# Cube-root lowering of the dopant ionisation energy

A donor in a doped semiconductor releases its electron into a crystal that contains other ions. If the released electron gains the Coulomb energy of the nearest positive ion, less energy is needed to free it. For ions placed at random with density $N$, the mean reduction is

$$
\Delta=\Gamma\!\left(\tfrac23\right)\left(\frac{4\pi}{3}\right)^{1/3}\frac{e^2N^{1/3}}{4\pi\varepsilon}.
$$

Here $e>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity of the crystal in SI units, and

$$
\Gamma(z)=\int_0^\infty t^{z-1}e^{-t}\,dt,\qquad z>0 .
$$

The result is derived twice below. The first route lets an empty sphere grow in an unlimited crystal. The second counts a finite number of ions and then lets that number grow.

## The model

Energies are electron energies. Their zero is the conduction band edge in the absence of the other ions. The model has three premises.

1. The bound electron has the energy $-E_0$, whatever the positions of the other ions. $E_0$ is the ionisation energy of an isolated donor.
2. The released electron is at rest at a reference point. Its energy there is $-W$, where
$$
W=\frac{C}{r},\qquad C=\frac{e^2}{4\pi\varepsilon},
$$
and $r$ is the distance from the reference point to the nearest ion of charge $+e$.
3. The ions are points, placed independently of each other and of the reference point, with uniform mean density $N$.

The ionisation energy is the final energy minus the initial energy:

$$
E_{\text{ion}}=-W-(-E_0)=E_0-W .
$$

Averaging over the ion positions gives $E_D=E_0-\Delta$ with $\Delta=\langle W\rangle=C\langle 1/r\rangle$. The task is therefore to find the mean inverse distance to the nearest ion.

The power of $N$ follows from scaling. Multiply every distance by a factor $s$. The density becomes $N/s^3$, and each value of $1/r$ is divided by $s$. Hence $\Delta(N/s^3)=\Delta(N)/s$, which requires $\Delta\propto N^{1/3}$. The two derivations supply the coefficient as well.

## First derivation: a growing empty sphere

Draw a sphere of radius $r$ around the reference point. Let $Q(r)$ be the probability that it contains no ion.

**Step 1: the equation for $Q$.** Enlarge the radius by $dr$. The added shell has the volume $4\pi r^2dr$. To first order in $dr$ it contains an ion with probability $4\pi Nr^2dr$, independently of what the inner sphere contains. The larger sphere is empty if both parts are empty:

$$
Q(r+dr)=Q(r)\left(1-4\pi Nr^2dr\right).
$$

This gives the differential equation

$$
\frac{dQ}{dr}=-4\pi Nr^2Q,\qquad Q(0)=1,
$$

whose solution is

$$
Q(r)=\exp\left(-\frac{4\pi N r^3}{3}\right).
$$

**Step 2: the density of the nearest distance.** The nearest ion lies between $r$ and $r+dr$ if the inner sphere is empty and the shell is occupied. The probability density of $r$ is therefore

$$
p(r)=-\frac{dQ}{dr}=4\pi Nr^2\exp\left(-\frac{4\pi N r^3}{3}\right).
$$

Its integral is $Q(0)-Q(\infty)=1$, so it is normalised.

**Step 3: the mean energy.** Multiply the density by $C/r$ and integrate:

$$
\Delta=\int_0^\infty\frac{C}{r}\,p(r)\,dr
=4\pi NC\int_0^\infty r\exp\left(-\frac{4\pi N r^3}{3}\right)dr .
$$

Define the length $a$ as the radius of a sphere that holds one ion on average:

$$
\frac{4\pi}{3}Na^3=1,\qquad a=\left(\frac{3}{4\pi N}\right)^{1/3}.
$$

Substitute $t=(r/a)^3$. Then $r=at^{1/3}$ and

$$
r\,dr=\frac{a^2}{3}\,t^{-1/3}dt,\qquad 4\pi N=\frac{3}{a^3}.
$$

The prefactors combine to $C/a$:

$$
\Delta=\frac{3C}{a^3}\cdot\frac{a^2}{3}\int_0^\infty t^{-1/3}e^{-t}dt
=\frac{C}{a}\,\Gamma\!\left(\tfrac23\right).
$$

Inserting $1/a=(4\pi N/3)^{1/3}$ and $C=e^2/(4\pi\varepsilon)$ gives the stated result.

## Second derivation: a finite set of ions

Place exactly $M$ ions independently and uniformly in a sphere of radius $R$, with the reference point at its centre. The density is

$$
N=\frac{3M}{4\pi R^3}.
$$

No exponential distribution is used in this route. The gamma function arises from a product.

**Step 1: a uniform variable.** For each ion define $u=(r/R)^3$. This is the fraction of the sphere's volume that lies closer to the centre than the ion. An ion placed uniformly in the volume has $u$ uniformly distributed between 0 and 1. The nearest ion has the smallest $u$.

**Step 2: the smallest of $M$ values.** Any of the $M$ ions can be the nearest one. If it has the value $u$, the other $M-1$ ions must have larger values, which happens with probability $(1-u)^{M-1}$. The density of the smallest value is $M(1-u)^{M-1}$. Since $C/r=(C/R)u^{-1/3}$, the mean energy is

$$
\Delta_M=\frac{C}{R}\,G_M,\qquad
G_M=M\int_0^1u^{-1/3}(1-u)^{M-1}du .
$$

**Step 3: one more ion.** Write

$$
J_m=\int_0^1u^{-1/3}(1-u)^m\,du,\qquad G_M=MJ_{M-1}.
$$

For $m\ge1$, integrate by parts with $\tfrac32u^{2/3}$ as the antiderivative of $u^{-1/3}$. The boundary terms vanish at both ends, which leaves

$$
J_m=\frac{3m}{2}\int_0^1u^{2/3}(1-u)^{m-1}du .
$$

Now write $u^{2/3}=u^{-1/3}\left[1-(1-u)\right]$. The integral becomes a difference of two members of the same family:

$$
J_m=\frac{3m}{2}\left(J_{m-1}-J_m\right)
\quad\Rightarrow\quad
J_m=\frac{m}{m+\frac23}\,J_{m-1}.
$$

Multiplying by $m+1$ and using $G_m=mJ_{m-1}$ gives

$$
G_{m+1}=\frac{m+1}{m+\frac23}\,G_m .
$$

The starting value is $G_1=J_0=\tfrac32$. Repeated use of the recursion yields

$$
G_M=\prod_{k=1}^{M}\frac{k}{k-\frac13}
=\frac{M!}{z(z+1)\cdots(z+M-1)},\qquad z=\tfrac23 .
$$

**Step 4: many ions at fixed density.** Gauss's product for the gamma function, valid for $z>0$, is

$$
\Gamma(z)=\lim_{M\to\infty}\frac{M!\,M^z}{z(z+1)\cdots(z+M)} .
$$

The denominator has one factor more than that of $G_M$. Hence

$$
\frac{G_M}{M^{1-z}}=
\frac{M!\,M^z}{z(z+1)\cdots(z+M)}\cdot\frac{z+M}{M}
\longrightarrow\Gamma(z).
$$

For $z=\tfrac23$ this says $G_M/M^{1/3}\to\Gamma(\tfrac23)$. At fixed density, $1/R=(4\pi N/3)^{1/3}M^{-1/3}$, so

$$
\Delta_M=C\left(\frac{4\pi N}{3}\right)^{1/3}\frac{G_M}{M^{1/3}}
\longrightarrow
C\left(\frac{4\pi N}{3}\right)^{1/3}\Gamma\!\left(\tfrac23\right).
$$

This is the result of the first derivation.

## What each route assumes

Both routes use the energy $C/r$ of the nearest ion, a fixed bound level $-E_0$, a static permittivity that does not depend on distance, and point ions without mutual correlation. They differ in their statistical premises.

| | Growing sphere | Finite set |
|---|---|---|
| Number of ions | fluctuates in every finite volume | fixed at $M$ in the sphere |
| Independence | occupations of disjoint volumes | positions of individual ions |
| Extent of the crystal | unlimited from the start | radius $R$, then $R\to\infty$ at fixed $N$ |
| Mathematical tool | differential equation for $Q$ | recursion and Gauss's product |

The premises on independence are not equivalent at finite $M$. Take two disjoint volumes $v_1$ and $v_2$ inside the sphere. With the total number fixed, their ion counts have the covariance

$$
-M\,\frac{v_1}{V}\,\frac{v_2}{V}=-\frac{N^2v_1v_2}{M},\qquad V=\frac{M}{N}.
$$

An ion in one volume is missing from the other. The covariance vanishes as $M\to\infty$ at fixed $N$, $v_1$ and $v_2$. The probability of an empty inner sphere changes accordingly. With $t=(r/a)^3=Mu$ it is

$$
(1-u)^M=\left(1-\frac{t}{M}\right)^M\longrightarrow e^{-t},
$$

which is the function $Q$ of the first route.

Both routes also admit arbitrarily small distances. The part of $\Delta$ that comes from $r<d$ can be bounded, because $Q\le1$:

$$
4\pi NC\int_0^d rQ(r)\,dr\le2\pi NCd^2 .
$$

This bound shows how much of the mean rests on close encounters, and it is evaluated below.

## Phosphorus in silicon

Take a phosphorus density of 10¹⁷ cm⁻³ and count every phosphorus atom as one positive ion, so that this density is $N$. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The calculation then proceeds in four steps.

1. The Coulomb constant in the crystal is $C=$ 123 meV nm.
2. The radius of the sphere that holds one ion on average is $a=$ 13.4 nm.
3. The energy scale is $C/a=$ 9.21 meV.
4. Multiplication by $\Gamma(\tfrac23)=$ 1.35 gives $\Delta=$ 12.5 meV.

For an assumed isolated ionisation energy $E_0=$ 45 meV, the mean ionisation energy of the model is 32.5 meV. The lowering is 27.7 % of $E_0$.

For use at other densities, write $\Delta=KN^{1/3}$ with $K=$ 2.69 × 10⁻⁸ eV cm. The same assumed $E_0$ gives the following model values.

| $N$ (cm⁻³) | $\Delta$ (meV) | $E_0-\Delta$ (meV) |
|---|---|---|
| 1 × 10¹⁵ | 2.69 | 42.3 |
| 1 × 10¹⁶ | 5.79 | 39.2 |
| 1 × 10¹⁷ | 12.5 | 32.5 |
| 1 × 10¹⁸ | 26.9 | 18.1 |

The density in the formula is that of the ions. If a fraction $f$ of the donors is ionised and no other positive ions are present, $N$ is replaced by $fN$ and the lowering is multiplied by $f^{1/3}$. For $f=\tfrac12$ this factor is 0.794.

The finite set can be evaluated at the same density. Its values approach the limit from above in this table.

| Number of ions $M$ | $\Delta_M$ (meV) |
|---|---|
| 1 | 13.81 |
| 10 | 12.61 |
| 100 | 12.48 |
| limit | 12.47 |

For an assumed smallest distance of interest $d=$ 1 nm, the bound $2\pi NCd^2$ is 0.0773 meV. Ions closer than $d$ contribute no more than this to the mean.

## The mean is not the energy at the mean distance

A short cut would insert the mean distance into $C/r$. The density $p(r)$ gives

$$
\langle r\rangle=a\int_0^\infty t^{1/3}e^{-t}dt=a\,\Gamma\!\left(\tfrac43\right).
$$

The ratio of the correct mean energy to the short cut is

$$
\frac{\Delta}{C/\langle r\rangle}=\Gamma\!\left(\tfrac23\right)\Gamma\!\left(\tfrac43\right)
=\frac13\,\Gamma\!\left(\tfrac23\right)\Gamma\!\left(\tfrac13\right)=\frac{2\pi}{3\sqrt3},
$$

where the last step uses the reflection formula $\Gamma(x)\Gamma(1-x)=\pi/\sin\pi x$ for $0<x<1$. The ratio is 1.21, so the short cut gives too small a lowering.

The energy also varies from point to point. Its mean square is

$$
\langle W^2\rangle=\left(\frac{C}{a}\right)^2\int_0^\infty t^{-2/3}e^{-t}dt
=\left(\frac{C}{a}\right)^2\Gamma\!\left(\tfrac13\right),
$$

and the relative standard deviation follows as

$$
\frac{\sigma_W}{\Delta}=\sqrt{\frac{\Gamma(1/3)}{\Gamma(2/3)^2}-1}.
$$

Its value is 0.679, independent of density and permittivity. At the phosphorus density above, $\sigma_W=$ 8.47 meV.

The median is found from $e^{-t}=\tfrac12$, hence $t=\ln2$ and $W_{\text{med}}=(C/a)(\ln2)^{-1/3}$. This is 10.4 meV, which is below the mean. Close ions raise the mean above the median.

## Exercises with solutions

**1. Vanishing mean ionisation energy.** At which density does $\Delta$ equal the assumed $E_0$?

*Solution.* Set $KN_0^{1/3}=E_0$. Then $N_0=(E_0/K)^3$, which is 4.70 × 10¹⁸ cm⁻³ in this model.

**2. A cap on the lowering.** Near a close ion, $W$ can exceed $E_0$, and $E_0-W$ becomes negative. Replace $W$ by $E_0$ at such points and find the new mean.

*Solution.* The condition $W>E_0$ means $t<t_0$ with $t_0=(C/aE_0)^3$. Its probability is $1-e^{-t_0}$, or 0.853 % for the phosphorus example. The capped mean is

$$
\Delta_{\text{cap}}=\frac{C}{a}\int_{t_0}^\infty t^{-1/3}e^{-t}dt+E_0\left(1-e^{-t_0}\right).
$$

It equals 12.3 meV, compared with 12.5 meV without the cap.

Without the cap, the mean ionisation energy falls through zero at the density $N_0$ of the first exercise, whereas with the cap it stays positive. The two curves, $E_0-\Delta$ and $E_0-\Delta_{\text{cap}}$ against $N$, nearly coincide at low density and separate as $N$ approaches $N_0$. The dielectric constant 11.7 and the isolated ionisation energy $E_0=$ 45 meV are held fixed.

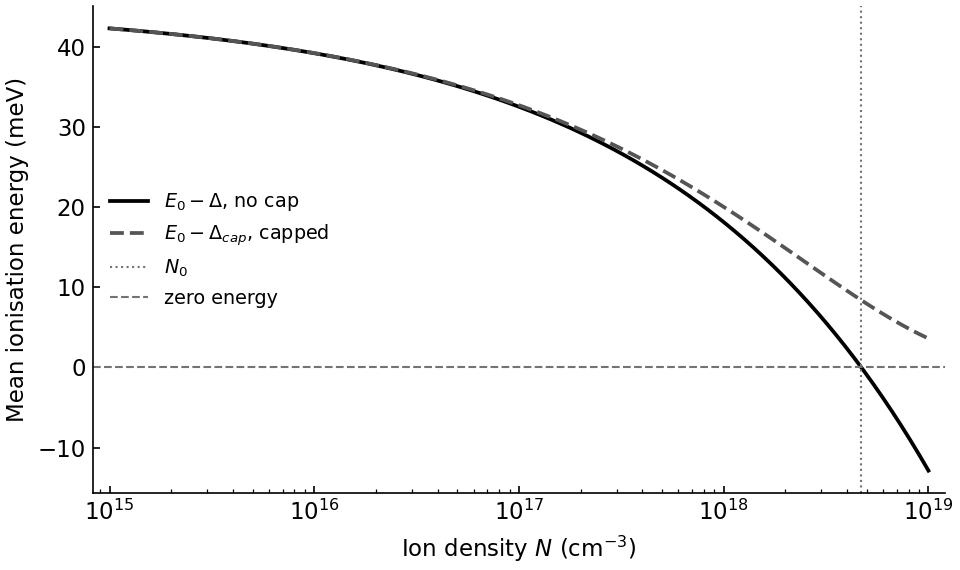

**3. Effect on the ionisation equilibrium.** Suppose that every donor has the same ionisation energy $E_D=E_0-\Delta$ and that the electrons are nondegenerate. By what factor does the lowering change the equilibrium constant at 300 K?

*Solution.* The law of mass action reads

$$
\frac{nN^+}{N^0}=\frac{N_c}{g}\exp\left(-\frac{E_D}{k_BT}\right),
$$

where $n$ is the electron density, $N^+$ and $N^0$ are the densities of ionised and neutral donors, $N_c$ is the effective density of states and $g$ is the degeneracy factor of the neutral donor. With $N_c$ and $g$ unchanged, the right side is multiplied by $\exp(\Delta/k_BT)$, which is 1.62.

**4. A doped sheet.** The ions and the reference point now lie in one plane inside the same dielectric. The ions have the random areal density $N_s$. Find the mean lowering.

*Solution.* A growing circle replaces the growing sphere. The probability that it is empty is $e^{-\pi N_sr^2}$, and the density of the nearest distance is $2\pi N_sr\,e^{-\pi N_sr^2}$. Therefore

$$
\Delta_s=2\pi N_sC\int_0^\infty e^{-\pi N_sr^2}dr=\pi C\sqrt{N_s}.
$$

The cube root has become a square root. For $N_s=$ 10¹¹ cm⁻² and the permittivity used above, $\Delta_s=$ 12.2 meV.